Surface-induced disorder in the double-parabola model

Model. An order parameter m(z), 0 in the disordered and 1 in the ordered phase, fills z ≥ 0. The bulk transition at Tt is first order, with constant entropy jump s per volume; τ = Tt − T > 0. If m measures crystalline order, the disordered phase is the melt. Mean field: minimise the excess free energy per area

F = ∫₀^∞ [(K/2)(dm/dz)² + f(m)] dz + Kc m₁²/2,

f = min{Km²/(2ξ²) + sτ, K(m − 1)²/(2ξ²)}.

Here m₁ = m(0), K is the stiffness, c the surface coupling and ξ the correlation length of both phases. Put

x = z/ξ, g = cξ, ε = 2sτξ²/K, ε₀ = (g − 1)/(g + 1).

Premises: c > 1/ξ and 0 < ε < ε₀. The parabolas cross at m* = (1 − ε)/2.

Profile. With primes for d/dx, stationarity gives m″ = m below m*, m″ = m − 1 above it, and m′(0) = gm₁; m(∞) = 1. A profile wholly above m* would have m₁ = 1/(1 + g), which requires ε > ε₀. Hence a disordered layer forms, of thickness l = ξL.

Inside it the first integral is m′² = m² + ε. Therefore

m = √ε sinh(x + x₀), tanh x₀ = 1/g, for x < L,

m = 1 − ½(1 + ε) exp(L − x), for x > L.

Setting m(L) = m* gives exp(L + x₀) = 1/√ε, and the slopes match. So

l = (ξ/2) ln(T₀/τ), T₀ = Kε₀/(2sξ²),

m₁ = √[ε/(g² − 1)] ∝ τ^(1/2).

The surface order vanishes continuously, although the bulk order jumps. Inserting the profile in F:

F = σ + sτ(l + ξ/2),

where σ = K/(4ξ) is the tension of the free interface.

Parallel correlations. A small deviation ψ(x) with lateral wavevector q costs energy proportional to λ + q²ξ², where

−ψ″ + ψ − [2/(1 + ε)] δ(x − L)ψ = λψ, ψ′(0) = gψ(0).

The delta function comes from the cusp of f. For 2L + 2/g > 1 + ε, which holds at small ε, there is a bound state; it has λ = 1 − κ² and decays as exp(−κx) beyond L. Matching at L gives

κ(1 + ε) = 1 − [(g − κ)/(g + κ)] exp(−2κL), 0 < κ < 1.

For this state define ξ∥ = ξ/√λ. As ε → 0 the last term approaches ε, so κ ≈ 1 − 2ε and

ξ∥ ≈ ξ/(2√ε) ∝ τ^(−1/2).

Comparison. An effective description of this model uses the interface potential

V(l) = sτl + B exp(−2l/ξ).

With B = σε₀, its minimum reproduces the model's l and F − σ throughout 0 < ε < ε₀. Its correlation length, √[σ/(d²V/dl²)] = ξ/(2√ε), is the model's limit for τ → 0.

Numbers. Model Cu₃Au(100) with given Tt = 663 K and four atoms per cubic cell of edge 3.75 Å (compiled value, Nepal 2019). Assume an entropy jump of 0.3 kB per atom, ξ = 0.5 nm, σ = 0.01 J/m² and g = 3. Then T₀ = 63.7 K, and the model gives:

τ (K) | l (nm) | m₁ | ξ∥ (nm) | ξ/(2√ε) (nm)
10 | 0.463 | 0.0991 | 0.847 | 0.892
0.1 | 1.61 | 0.00991 | 8.90 | 8.92
0.001 | 2.77 | 9.91 × 10⁻⁴ | 89.2 | 89.2

Dispersion forces. Let nonretarded forces that favour a thick layer add W/l² to V, with W > 0. The minimum obeys

sτ = (2B/ξ) exp(−2l/ξ) + 2W/l³.

As τ → 0, l diverges and the power dominates the exponential:

l ≈ [2W/(sτ)]^(1/3) ∝ τ^(−1/3).

For an assumed W = 10⁻²² J and τ = 0.001 K, the minimum lies at 8.60 nm instead of 2.77 nm.

The thickness with dispersion forces stays close to the short-range law (ξ/2) ln(T₀/τ) at τ of a few kelvin, then bends away from that straight line and joins the τ^(−1/3) asymptote as τ falls. The plot shows l against τ on a logarithmic axis for the Cu₃Au parameters above, with ξ = 0.5 nm, g = 3 and W = 10⁻²² J. Both layers diverge at Tt, but close to it the dispersion forces set the thickness.

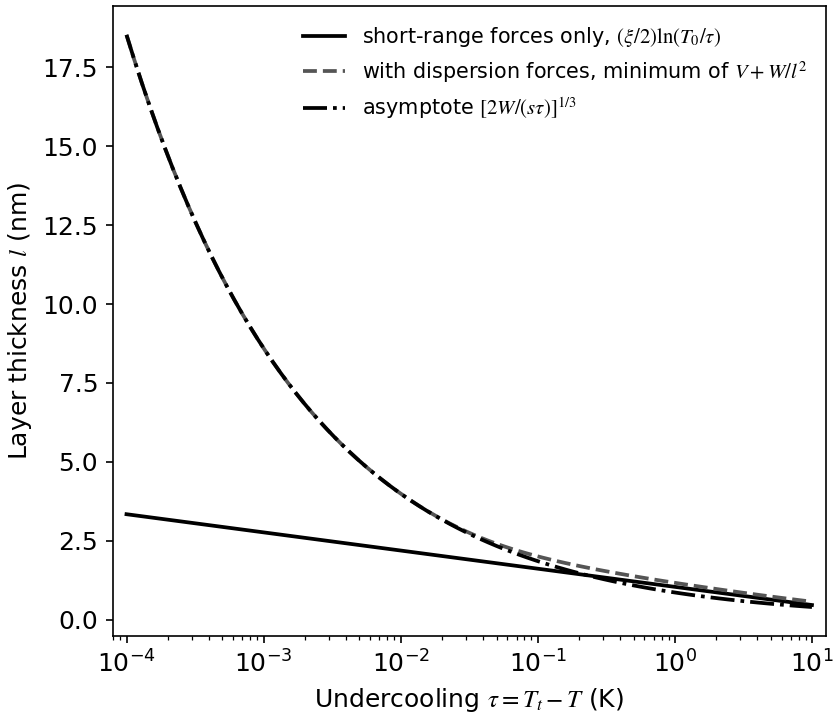

